\section*{Closed solution of the two-state TADF kinetics}

\subsection*{Premises and conventions}

An emitter has one singlet population $S$ and one triplet population $T$, both counted per generated exciton. All steps are of first order with constant rates. The singlet decays by fluorescence ($k_\mathrm{r}>0$), nonradiative loss ($k_\mathrm{nr}\ge 0$) and intersystem crossing ($k_\mathrm{ISC}>0$). The triplet decays by reverse intersystem crossing ($k_\mathrm{RISC}>0$) and by all other losses together ($k_\mathrm{loss}\ge 0$). The total decay rates are $k_S=k_\mathrm{r}+k_\mathrm{nr}+k_\mathrm{ISC}$ and $k_T=k_\mathrm{RISC}+k_\mathrm{loss}$, so that
\begin{equation}
\dot S=-k_S S+k_\mathrm{RISC}T,\qquad \dot T=k_\mathrm{ISC}S-k_T T .
\label{eq:rate}
\end{equation}
The crossing yields are $\Phi_\mathrm{ISC}=k_\mathrm{ISC}/k_S$ and $\Phi_\mathrm{RISC}=k_\mathrm{RISC}/k_T$, with $x=\Phi_\mathrm{ISC}\Phi_\mathrm{RISC}$. Since $k_\mathrm{r}>0$, $x<1$.

Prompt fluorescence (PF) is emitted by excitons that have never been in $T$. Delayed fluorescence (DF) is emitted by all others. This division goes by path, not by exponential component.

\subsection*{Result}

The populations decay with two rates $k_\mathrm{p}>k_\mathrm{d}$ that obey
\begin{equation}
k_\mathrm{p}+k_\mathrm{d}=k_S+k_T,\qquad k_\mathrm{p}k_\mathrm{d}=k_Sk_T-k_\mathrm{ISC}k_\mathrm{RISC}.
\label{eq:vieta}
\end{equation}
After excitation into $S$ alone,
\begin{equation}
\Phi_\mathrm{PF}=\frac{k_\mathrm{r}}{k_S},\qquad
\frac{\Phi_\mathrm{DF}}{\Phi_\mathrm{PF}}=\frac{x}{1-x},\qquad
k_\mathrm{RISC}=\frac{k_\mathrm{p}k_\mathrm{d}}{k_\mathrm{ISC}}\,\frac{\Phi_\mathrm{DF}}{\Phi_\mathrm{PF}} .
\label{eq:main}
\end{equation}
Problems 1 to 4 prove these relations and connect them with a fitted decay. Problems 5 and 6 carry them over to electrical excitation.

\subsection*{Problem 1: the two decay rates}

Find the decay rates of (\ref{eq:rate}) and their order relative to $k_T$.

\textbf{Solution.} The rates are
\begin{equation}
k_\mathrm{p,d}=\frac{k_S+k_T}{2}\pm\sqrt{\frac{(k_S-k_T)^2}{4}+k_\mathrm{ISC}k_\mathrm{RISC}},
\qquad k_\mathrm{p}>k_T>k_\mathrm{d}>0 .
\label{eq:roots}
\end{equation}

\emph{Proof.} Insert $S,T\propto e^{-\lambda t}$ into (\ref{eq:rate}). A nonzero solution requires
\begin{equation}
f(\lambda)=(k_S-\lambda)(k_T-\lambda)-k_\mathrm{ISC}k_\mathrm{RISC}=0 .
\end{equation}
The roots of this quadratic are (\ref{eq:roots}), and its coefficients give the sum and product (\ref{eq:vieta}). Because $f(k_T)=-k_\mathrm{ISC}k_\mathrm{RISC}<0$, $k_T$ lies between the roots. The product equals $k_Sk_T(1-x)>0$ and the sum is positive, so both roots are positive.

\subsection*{Problem 2: decay after an optical pulse}

A short pulse prepares $S(0)=1$, $T(0)=0$. Find $S(t)$ and the fluorescence yield of each exponential component.

\textbf{Solution.} The singlet population is
\begin{equation}
S(t)=\frac{(k_\mathrm{p}-k_T)e^{-k_\mathrm{p}t}+(k_T-k_\mathrm{d})e^{-k_\mathrm{d}t}}{k_\mathrm{p}-k_\mathrm{d}} ,
\label{eq:S}
\end{equation}
and the component yields are
\begin{equation}
A_\mathrm{p}=\frac{k_\mathrm{r}(k_\mathrm{p}-k_T)}{k_\mathrm{p}(k_\mathrm{p}-k_\mathrm{d})},\qquad
A_\mathrm{d}=\frac{k_\mathrm{r}(k_T-k_\mathrm{d})}{k_\mathrm{d}(k_\mathrm{p}-k_\mathrm{d})},\qquad
A_\mathrm{p}+A_\mathrm{d}=\frac{k_\mathrm{r}k_T}{k_\mathrm{p}k_\mathrm{d}} .
\label{eq:areas}
\end{equation}

\emph{Proof.} Write $S=ae^{-k_\mathrm{p}t}+be^{-k_\mathrm{d}t}$. The initial state gives $a+b=1$, and (\ref{eq:rate}) at $t=0$ gives $k_\mathrm{p}a+k_\mathrm{d}b=k_S$. Hence $a=(k_S-k_\mathrm{d})/(k_\mathrm{p}-k_\mathrm{d})$. By (\ref{eq:vieta}), $k_S-k_\mathrm{d}=k_\mathrm{p}-k_T$, which yields (\ref{eq:S}). Integrating $k_\mathrm{r}S$ from $0$ to $\infty$, term by term, yields (\ref{eq:areas}).

\subsection*{Problem 3: cycling and the rate of reverse crossing}

Derive (\ref{eq:main}) by counting round trips $S\to T\to S$, and confirm the total yield from Problem 2.

\textbf{Solution.} The yields are
\begin{equation}
\Phi_\mathrm{PF}=\frac{k_\mathrm{r}}{k_S},\qquad
\Phi_\mathrm{DF}=\Phi_\mathrm{PF}\sum_{n=1}^{\infty}x^n=\Phi_\mathrm{PF}\frac{x}{1-x}.
\label{eq:cycle}
\end{equation}

\emph{Proof.} An exciton in $S$ emits before any other step with probability $k_\mathrm{r}/k_S$. It completes a round trip through $T$ with probability $x$. Emission after exactly $n$ round trips therefore has probability $\Phi_\mathrm{PF}x^n$. The term $n=0$ is prompt, and the terms $n\ge1$ are delayed.

The sum of all terms is $\Phi_\mathrm{PF}/(1-x)$. With $k_\mathrm{p}k_\mathrm{d}=k_Sk_T(1-x)$ this equals $k_\mathrm{r}k_T/(k_\mathrm{p}k_\mathrm{d})$, the total in (\ref{eq:areas}). The same product gives
\begin{equation}
k_\mathrm{p}k_\mathrm{d}\frac{\Phi_\mathrm{DF}}{\Phi_\mathrm{PF}}=k_Sk_T\,x=k_\mathrm{ISC}k_\mathrm{RISC},
\end{equation}
and division by $k_\mathrm{ISC}$ completes (\ref{eq:main}).

\subsection*{Problem 4: from fitted areas to the cycling ratio}

A biexponential fit supplies $k_\mathrm{p}$, $k_\mathrm{d}$ and the area ratio $\rho=A_\mathrm{d}/A_\mathrm{p}$. Find $\Phi_\mathrm{DF}/\Phi_\mathrm{PF}$.

\textbf{Solution.} The ratio required in (\ref{eq:main}) is
\begin{equation}
\frac{\Phi_\mathrm{DF}}{\Phi_\mathrm{PF}}=\rho\left(\frac{k_\mathrm{p}-k_\mathrm{d}}{k_\mathrm{p}+\rho k_\mathrm{d}}\right)^2<\rho .
\label{eq:convert}
\end{equation}

\emph{Proof.} From (\ref{eq:areas}), $\rho k_\mathrm{d}(k_\mathrm{p}-k_T)=k_\mathrm{p}(k_T-k_\mathrm{d})$. Solving for $k_T$ gives
\begin{equation}
k_T=\frac{k_\mathrm{p}k_\mathrm{d}(1+\rho)}{k_\mathrm{p}+\rho k_\mathrm{d}},
\end{equation}
and hence
\begin{equation}
k_\mathrm{p}-k_T=\frac{k_\mathrm{p}(k_\mathrm{p}-k_\mathrm{d})}{k_\mathrm{p}+\rho k_\mathrm{d}},\qquad
k_T-k_\mathrm{d}=\frac{\rho k_\mathrm{d}(k_\mathrm{p}-k_\mathrm{d})}{k_\mathrm{p}+\rho k_\mathrm{d}} .
\end{equation}
Since $f(\lambda)=(\lambda-k_\mathrm{p})(\lambda-k_\mathrm{d})$, the value $f(k_T)=-k_\mathrm{ISC}k_\mathrm{RISC}$ means that $(k_\mathrm{p}-k_T)(k_T-k_\mathrm{d})=k_\mathrm{ISC}k_\mathrm{RISC}$. Division of this product by $k_\mathrm{p}k_\mathrm{d}$ gives (\ref{eq:convert}). The bracket is below 1 because $\rho k_\mathrm{d}>-k_\mathrm{d}$.

The fit thus fixes $k_S$, $k_T$ and the product $k_\mathrm{ISC}k_\mathrm{RISC}$. Separating the two factors takes one further datum, such as $k_\mathrm{ISC}$.

\subsection*{Problem 5: generation in the ratio 1:3}

In an OLED, charge recombination is taken to generate singlets and triplets in the ratio 1:3. Find the internal fluorescence yield $\eta$ per exciton, the ratio $R_\mathrm{el}$ of delayed to prompt fluorescence, and $k_\mathrm{RISC}$ in terms of $R_\mathrm{el}$.

\textbf{Solution.} The three quantities are
\begin{equation}
\eta=\Phi_\mathrm{PF}\frac{1+3\Phi_\mathrm{RISC}}{4(1-x)},\qquad
R_\mathrm{el}=\frac{x+3\Phi_\mathrm{RISC}}{1-x},\qquad
k_\mathrm{RISC}=\frac{k_\mathrm{p}k_\mathrm{d}R_\mathrm{el}}{k_\mathrm{ISC}+3k_S}.
\label{eq:el}
\end{equation}

\emph{Proof.} Start from $S(0)=1/4$, $T(0)=3/4$ and integrate (\ref{eq:rate}) over all times. Both populations end at zero, so the time integrals $I_S$ and $I_T$ obey
\begin{equation}
k_SI_S-k_\mathrm{RISC}I_T=\tfrac14,\qquad k_TI_T-k_\mathrm{ISC}I_S=\tfrac34 .
\label{eq:int}
\end{equation}
Elimination of $I_T$ gives
\begin{equation}
I_S=\frac{k_T+3k_\mathrm{RISC}}{4k_\mathrm{p}k_\mathrm{d}},
\end{equation}
and $\eta=k_\mathrm{r}I_S$ is the first result. The prompt part is $\Phi_\mathrm{PF}/4$, since singlets generated directly are the sole excitons that can emit before visiting $T$. Then $R_\mathrm{el}=4\eta/\Phi_\mathrm{PF}-1$ gives the second result. Multiplication by $k_\mathrm{p}k_\mathrm{d}=k_Sk_T(1-x)$ gives $k_\mathrm{p}k_\mathrm{d}R_\mathrm{el}=k_\mathrm{RISC}(k_\mathrm{ISC}+3k_S)$, the third.

Under a constant generation rate $G$, the steady populations obey (\ref{eq:int}) with both right-hand sides multiplied by $G$. The steady emission rate is therefore $\eta G$.

If $R_\mathrm{el}$ is put in place of the optical ratio in (\ref{eq:main}), the resulting rate is too large by the factor
\begin{equation}
\frac{k_\mathrm{ISC}+3k_S}{k_\mathrm{ISC}}=1+\frac{3}{\Phi_\mathrm{ISC}}>4 .
\label{eq:factor}
\end{equation}

\subsection*{Problem 6: a model OLED emitter}

A model emitter has the assumed rates $k_\mathrm{r}=$ 1.5 × 10⁷, $k_\mathrm{nr}=$ 2.0 × 10⁶, $k_\mathrm{ISC}=$ 3.0 × 10⁷, $k_\mathrm{RISC}=$ 1.0 × 10⁶ and $k_\mathrm{loss}=$ 1.0 × 10⁵, all in $\mathrm{s^{-1}}$. Compare its optical and electrical response, and recover $k_\mathrm{RISC}$ from each.

\textbf{Solution.} The internal yield is 0.760 per optically generated singlet and 0.709 per electrically generated exciton.

\emph{Proof.} Equation (\ref{eq:roots}) gives $k_\mathrm{p}=$ 4.76 × 10⁷ $\mathrm{s^{-1}}$ and $k_\mathrm{d}=$ 4.55 × 10⁵ $\mathrm{s^{-1}}$. The crossing yields are $\Phi_\mathrm{ISC}=$ 0.638 and $\Phi_\mathrm{RISC}=$ 0.909, so $x=$ 0.580. With $\Phi_\mathrm{PF}=$ 0.319, (\ref{eq:cycle}) and (\ref{eq:el}) give the two yields.

The internal fluorescence yield is plotted against $k_\mathrm{RISC}$ for optical and electrical generation, with $k_\mathrm{r}$, $k_\mathrm{nr}$, $k_\mathrm{ISC}$ and $k_\mathrm{loss}$ fixed at the values of the model emitter. Both yields rise with $k_\mathrm{RISC}$, and the electrical one, which is lower throughout, approaches the optical one once $k_\mathrm{RISC}$ far exceeds $k_\mathrm{loss}$. The vertical line marks the model emitter, for which a small gap remains.

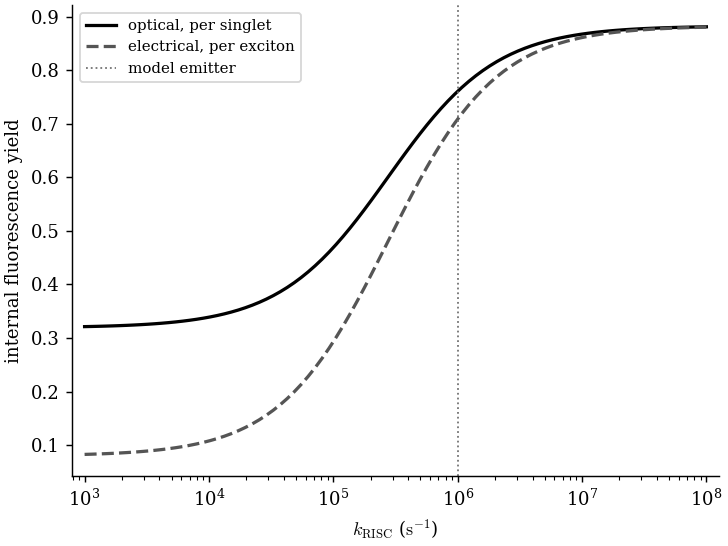

For the optical pulse, the area ratio is $\rho=$ 1.45, which (\ref{eq:convert}) converts to $\Phi_\mathrm{DF}/\Phi_\mathrm{PF}=$ 1.38. Equation (\ref{eq:main}) then returns $k_\mathrm{RISC}=$ 1.00 × 10⁶ $\mathrm{s^{-1}}$. The unconverted $\rho$ would give 1.05 × 10⁶ $\mathrm{s^{-1}}$.

For electrical generation, $R_\mathrm{el}=$ 7.88. Equation (\ref{eq:el}) returns $k_\mathrm{RISC}=$ 1.00 × 10⁶ $\mathrm{s^{-1}}$, whereas the optical formula (\ref{eq:main}) would give 5.70 × 10⁶ $\mathrm{s^{-1}}$, too large by the factor 5.70 of (\ref{eq:factor}).